Half-integer power of time in the dipole of a hydrogenic atom: margin comments

The attempt in comment 4 is wrong: it ends with t^(11/2) where the dipole has t^(9/2). Comments 1 to 3 supply the valid tools that it misuses.

1. On the response. Use atomic units and H = −∇²/2 + V + Ezθ(t), with V = −Z/r and θ the unit step. The electron starts in the 1s state ψ = (Z³/π)^(1/2) e^(−Zr). A state n at excitation energy ω has oscillator strength f = 2ω|⟨n|z|1s⟩|², and df/dω includes the discrete lines as delta functions. To first order in the field E,

⟨z⟩ = −E D(t),  D(t) = ∫ (df/dω)(1 − cos ωt) ω⁻² dω.  (1)

2. On the whole powers. Define the moments Sₘ = ∫ ωᵐ (df/dω) dω. The Thomas–Reiche–Kuhn rule gives S₀ = 1. The double commutator of H with the momentum gives S₂ = ⟨∂²V/∂z²⟩ = (4πZ/3)ψ(0)² = 4Z⁴/3. Splitting off these two terms,

D = t²/2 − Z⁴t⁴/18 + R,  R = ∫ (df/dω) g(ωt) ω⁻² dω,  (2)

where g(x) = 1 − cos x − x²/2 + x⁴/24.

3. On the remainder. Since g ≈ x⁶/720 at small x, any bounded range of ω contributes O(t⁶) to R. A tail df/dω → Cω^(−p) with 3 < p < 5 therefore dominates as t → 0. Substituting x = ωt gives

R → C J(p) t^(p+1),  J(p) = ∫₀^∞ x^(−p−2) g(x) dx = π/[2Γ(p + 2) cos(πp/2)].  (3)

The last form follows from four integrations by parts, which turn g into 1 − cos x and leave a gamma-function integral.

4. The wrong attempt. "Absorption is described by the polarizability α, whose imaginary part decays as (4√2/3)Z⁵ω^(−9/2). So take

C = 4√2 Z⁵/3,  p = 9/2.  (4, wrong)

With J(9/2) = 32√(2π)/11!!, where !! is the double factorial, equation (3) gives

R → 256√π Z⁵ t^(11/2)/(3·11!!)."  (5, wrong)

5. The symptom. Rescaling r by 1/Z multiplies every excitation energy by Z² and leaves every f unchanged. By (1), D is then Z⁻⁴ times a function of Z²t, so a term in tᵐ must carry Z^(2m−4). Both whole powers in (2) pass this test. The power t^(11/2) needs Z⁷, but (5) has Z⁵.

A sum rule also rejects the exponent. The tail (4) would make S₃ finite. Yet ω²⟨n|z|1s⟩ = ⟨n|∂V/∂z|1s⟩ and closure give S₃ = 2⟨(∂V/∂z)²⟩ = (2Z²/3)⟨r⁻⁴⟩, which diverges because ψ(0) ≠ 0.

6. The faulty line. It is (4), which feeds the tail of Im α into a rule written for df/dω. From α(ω) = ∫ (df/dω′) dω′/[ω′² − (ω + i0)²] one has, for ω > 0,

df/dω = (2ω/π) Im α.  (6)

The attempt dropped the factor 2ω/π. By (3), one power of ω lost is one power of t gained.

7. The mended derivation. The hydrogenic lines lie at ω = Z²(1 − 1/n²)/2, n ≥ 2, with

fₙ = 256 n⁵ (n − 1)^(2n−4)/[3(n + 1)^(2n+4)].  (7)

In the continuum, with ω = (k² + Z²)/2 and η = Z/k, Stobbe's formula reads

df/dω = [16Z⁶/(3ω⁴)] exp(−4η arccot η)/[1 − exp(−2πη)].  (8)

As k → ∞ the exponential in the numerator tends to 1 and the denominator to 2πZ/√(2ω), so

df/dω → 8√2 Z⁵ ω^(−7/2)/(3π).  (9)

Through (6), this yields the decay of Im α quoted in comment 4. It also makes S₃ diverge, as required. With J(7/2) = 16√(2π)/9!!, equations (1) to (3) give

⟨z⟩ = −E[t²/2 − Z⁴t⁴/18 + 256 Z⁵ t^(9/2)/(3·9!!·√π) + …].  (10)

Now Z⁵ matches the power of t.

8. On the cusp. The Fourier transform of ψ is φ(k) = 8√π Z^(5/2)/(k² + Z²)². Its k⁻⁴ tail is the transform of the cusp term −Zrψ(0). Inserting that tail into the velocity form with plane-wave final states, df/dω = k³φ²/(3π²ω) with ω = k²/2, reproduces (9).

9. On existence theorems. The potential is constant in time for t > 0, yet (10) is no Taylor series in t. An existence proof that assumes such a series for the first-order density and its dipole moment does not cover this case.

10. The size of the error. Model the 1s Wannier exciton of Cu₂O as hydrogenic, with Z = 1 and z the electron–hole separation along the field. The premises are parabolic bands at all k and a Coulomb attraction screened by one constant ε down to r = 0. Take the compiled high-frequency value ε = 7.11 (He 2017) and an assumed reduced mass μ = 0.4 mₑ. The hartree is replaced by (μ/mₑ)/ε² hartree = 215 meV, and the unit of time by τ = 3.06 fs, which is ħ divided by that energy.

The wrong term is πt/(11τ) times the mended one. The table compares each with the full remainder R, computed from (2), (7) and (8).

t/τ | t (fs) | R/τ² | mended term/R | wrong term/R
0.01 | 0.0306 | 4.77 × 10⁻¹¹ | 1.07 | 0.00305
0.1 | 0.306 | 1.33 × 10⁻⁶ | 1.21 | 0.0346
0.3 | 0.917 | 1.66 × 10⁻⁴ | 1.36 | 0.117

At t = 0.306 fs the wrong term is smaller than the mended one by a factor of 35.0. The model's |⟨z⟩| then comes out too low by a fraction 2.57 × 10⁻⁴, whereas the three terms of (10) overshoot it by a fraction 5.60 × 10⁻⁵. As t → 0 the mended term tends to the whole of R, and the wrong term to a vanishing share of it.

The plot below shows both terms and the three tabulated values of R for Z = 1, each divided by the mended term, against t/τ on logarithmic axes. As t decreases, the points for R rise toward 1, from 0.735 at t/τ = 0.3 to 0.937 at t/τ = 0.01. The wrong term follows the line πt/(11τ) and falls ever further below them.

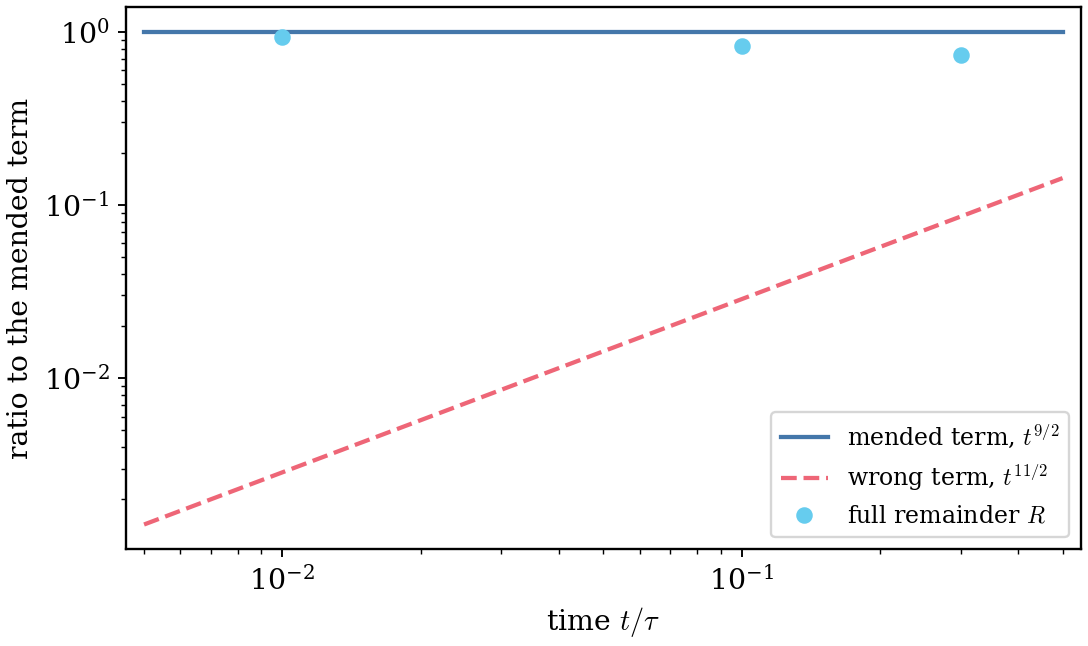

